Question: When does a tensile buffer keep a Mo/Si mirror flat?

I have a compressive Mo/Si mirror of 50 periods and want to put a tensile Mo/Si buffer with a high Mo fraction between it and the substrate. How thick must the buffer be for zero bending? How does the answer scale with the period number, the Mo fraction and the substrate thickness, and at what point does the simple force balance stop being enough?

Answer:

In the thin-film limit the mirror stays unbent if the stress-thickness products add to zero:

F = N(s₁h₁ + s₂h₂) + s_b h_b = 0.

If they don't, the curvature change is κ = 6(1 − ν)F/(EH²). The first correction is a lever-arm effect: the mirror sits farther from the substrate than the buffer, so equal and opposite forces still leave a moment.

Conventions and premises

Layer 1 is Mo, layer 2 is Si. Tensile stress is positive, and κ > 0 means concave on the coated side. H, E and ν are the thickness, Young modulus and Poisson ratio of the substrate, and M = E/(1 − ν) is its biaxial modulus. The mirror has thickness h_m = N(h₁ + h₂) and mean stress s_m = (s₁h₁ + s₂h₂)/(h₁ + h₂). The total coating thickness is h = h_m + h_b.

Each quoted stress is the one a layer carries while the whole laminate is held flat at the substrate's original lateral size. The substrate is then stress-free. I use linear elasticity, perfect bonding, equal in-plane stresses, small deflections and a region away from the edges. Each stack is a uniform block with its mean stress, and both blocks have the same biaxial modulus M_f.

Dimensional analysis

The eight quantities κ, s_m, s_b, M, M_f, h_m, h_b and H contain two independent dimensions, stress and length. That leaves six groups: κH, s_m/M, s_b/M, M_f/M, h_m/H and h_b/H. Linearity makes κH a linear function of the two stress ratios. The rest has to come from equilibrium.

Force and moment balance

Measure z from the substrate's mid-plane towards the coating. After release, the stress is

σ(z) = s(z) + M(z)(ε₀ − κz),

where s = 0 in the substrate, M(z) is the local biaxial modulus and ε₀ is the mid-plane strain. Define

A = ∫M(z)dz, B = ∫M(z)z dz, D = ∫M(z)z²dz, G = ∫s(z)z dz.

Zero net force and zero net moment give

F + Aε₀ − Bκ = 0
G + Bε₀ − Dκ = 0.

Eliminating ε₀,

κ = (AG − BF)/(AD − B²).

For thin films A → MH, D → MH³/12 and G → FH/2, while BF is of second order in film thickness. Hence κ → 6F/(MH²), which is the formula at the top.

What remains when F = 0

Now s_b h_b = −s_m h_m. The two block centres are h/2 apart, so the forces form a couple G = s_m h_m h/2. With η = h/H and r = M_f/M, the balance equations give

κ₀ = [6s_m h_m h/(MH³)] / Φ
Φ = 1 + rη³ + 3rη(1 + η)²/(1 + rη).

The two limits in substrate thickness are:

• Thick substrate, η ≪ 1 and rη ≪ 1: κ₀ = [6s_m h_m h/(MH³)](1 − 3rη + …).
• Thin substrate, η ≫ 1 and rη ≫ 1: κ₀ = [6s_m h_m/(M_f h²)](1 − 3/(rη) + …). This leading term is the curvature of the free-standing coating.

The leading terms cross at H = h(M_f/M)^(1/3).

Imperfect balance

Write F = x s_m h_m, so x is the fractional imbalance, and let κ_m = 6s_m h_m/(MH²) be the thin-film curvature of the mirror without a buffer. For x and η both small, the leading result is

κ/κ_m = x + h/H.

The crossover is |x| = h/H. At fixed x the first term gives κ ∝ H⁻² and the second gives κ ∝ H⁻³; they are equal in size at H = h/|x|.

The sum vanishes at x = −h/H. Thickening the buffer by δ changes x by −δ/h_b, so the leading correction to the thickness from F = 0 is

δ = h_b h/H.

The buffer must be slightly thicker than force balance says, because its lever arm is shorter.

Scaling with Mo fraction and period number

Suppose s₁ > 0 > s₂ and the layer stresses are the same in both stacks. Let Γ be the Mo thickness fraction. The mean stress is (s₁ − s₂)(Γ − Γ₀), with its zero at Γ₀ = −s₂/(s₁ − s₂). For Γ_m < Γ₀ < Γ_b, force balance becomes

h_b/h_m = (Γ₀ − Γ_m)/(Γ_b − Γ₀).

• Γ_b near Γ₀: the buffer thickness diverges as 1/(Γ_b − Γ₀). The coating becomes as thick as the substrate at Γ_b − Γ₀ = h_m(Γ₀ − Γ_m)/(H − h_m), so the thin-film limit has been left there.
• Γ_b near 1: h_b = (−s_m h_m/s₁)[1 + (1 − Γ_b)/(1 − Γ₀) + …]. The prefactor is the thickness of a pure Mo buffer.
• Equal thicknesses, h_b = h_m, occur at Γ_b = 2Γ₀ − Γ_m, provided this does not exceed 1.

At fixed composition h_b ∝ N. The unbuffered thin-film curvature grows as N, but the leading residual after force balance grows as N², since both the force and the lever arm grow with N.

A composition error ΔΓ in a buffer of fixed thickness gives x = −ΔΓ/(Γ_b − Γ₀). It matches the lever-arm term in size at

|ΔΓ| = (h_m/H)(Γ_b − Γ_m).

Numbers for your stack

Take h₁ = 2.8 nm, h₂ = 4.2 nm, Γ_b = 0.8 and a (001) silicon substrate with H = 0.725 mm. I assume layer stresses s₁ = 400 MPa and s₂ = −900 MPa, and an assumed coating modulus M_f = 250 GPa. The results below are therefore those of a model coating.

For (001) silicon, zero normal stress gives M = C₁₁ + C₁₂ − 2C₁₂²/C₁₁, which replaces E/(1 − ν). The compiled values C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (Oses 2018, temperature not stated) yield M = 180 GPa.

Force balance:
• Mirror: h_m = 350 nm, s_m = −380 MPa
• Buffer: s_b = 140 MPa, so h_b = 950 nm
• Zero-stress Mo fraction: Γ₀ = 0.692
• Equal-thickness Mo fraction: 0.985
• Pure Mo buffer: 332 nm

Bending, with sag |κ|d²/8 across d = 100 mm:
• No buffer: κ_m = −0.00842 m⁻¹, sag 1.05 × 10⁴ nm
• Buffer with F = 0: κ₀ = −1.50 × 10⁻⁵ m⁻¹, sag 18.7 nm

The second sag is still larger than a working wavelength of 13.5 nm. Adding δ = 1.70 nm to the buffer cancels it to leading order.

Crossovers:
• Fractional imbalance equal to the lever-arm term: h/H = 0.00179
• Corresponding Mo-fraction error: 1.93 × 10⁻⁴
• Substrate thickness where the two terms match for |x| = 0.01: 0.130 mm
• Substrate thickness where the leading terms of the thick- and thin-substrate limits cross: 1450 nm

Your substrate is thicker than the third crossover value, so an imbalance of 0.01 bends it more than the lever arm does. Set F = 0 first; the correction δ pays off once |x| has been brought down to about h/H.

The plot below shows the sizes of the leading curvature terms against substrate thickness, with the coating and |x| = 0.01 held fixed. The imbalance term runs parallel to the unbuffered curvature, while the lever-arm term falls more steeply and crosses it at H = 0.130 mm. Your substrate lies to the right of this crossing, where the imbalance term is the larger of the two.

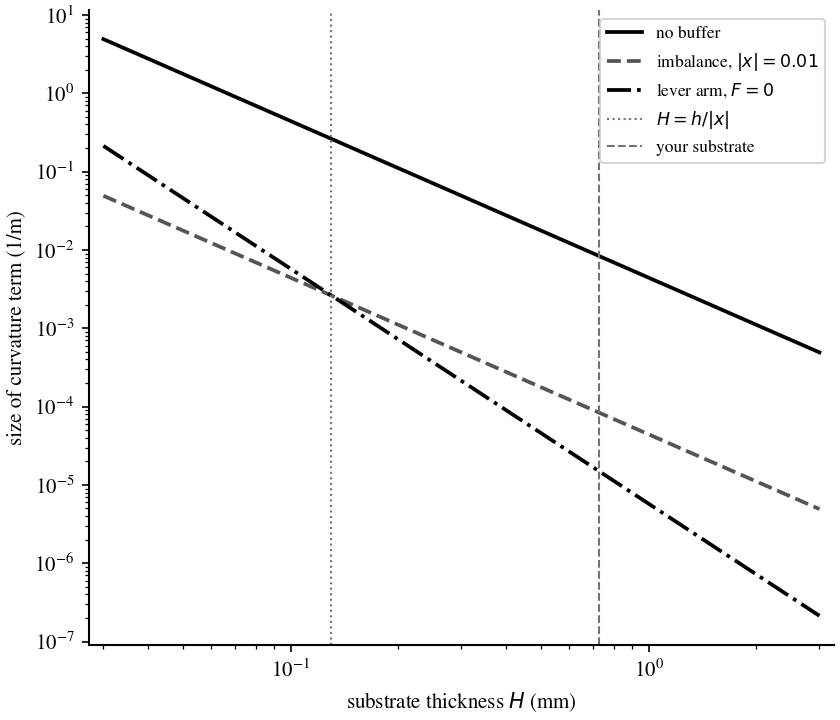

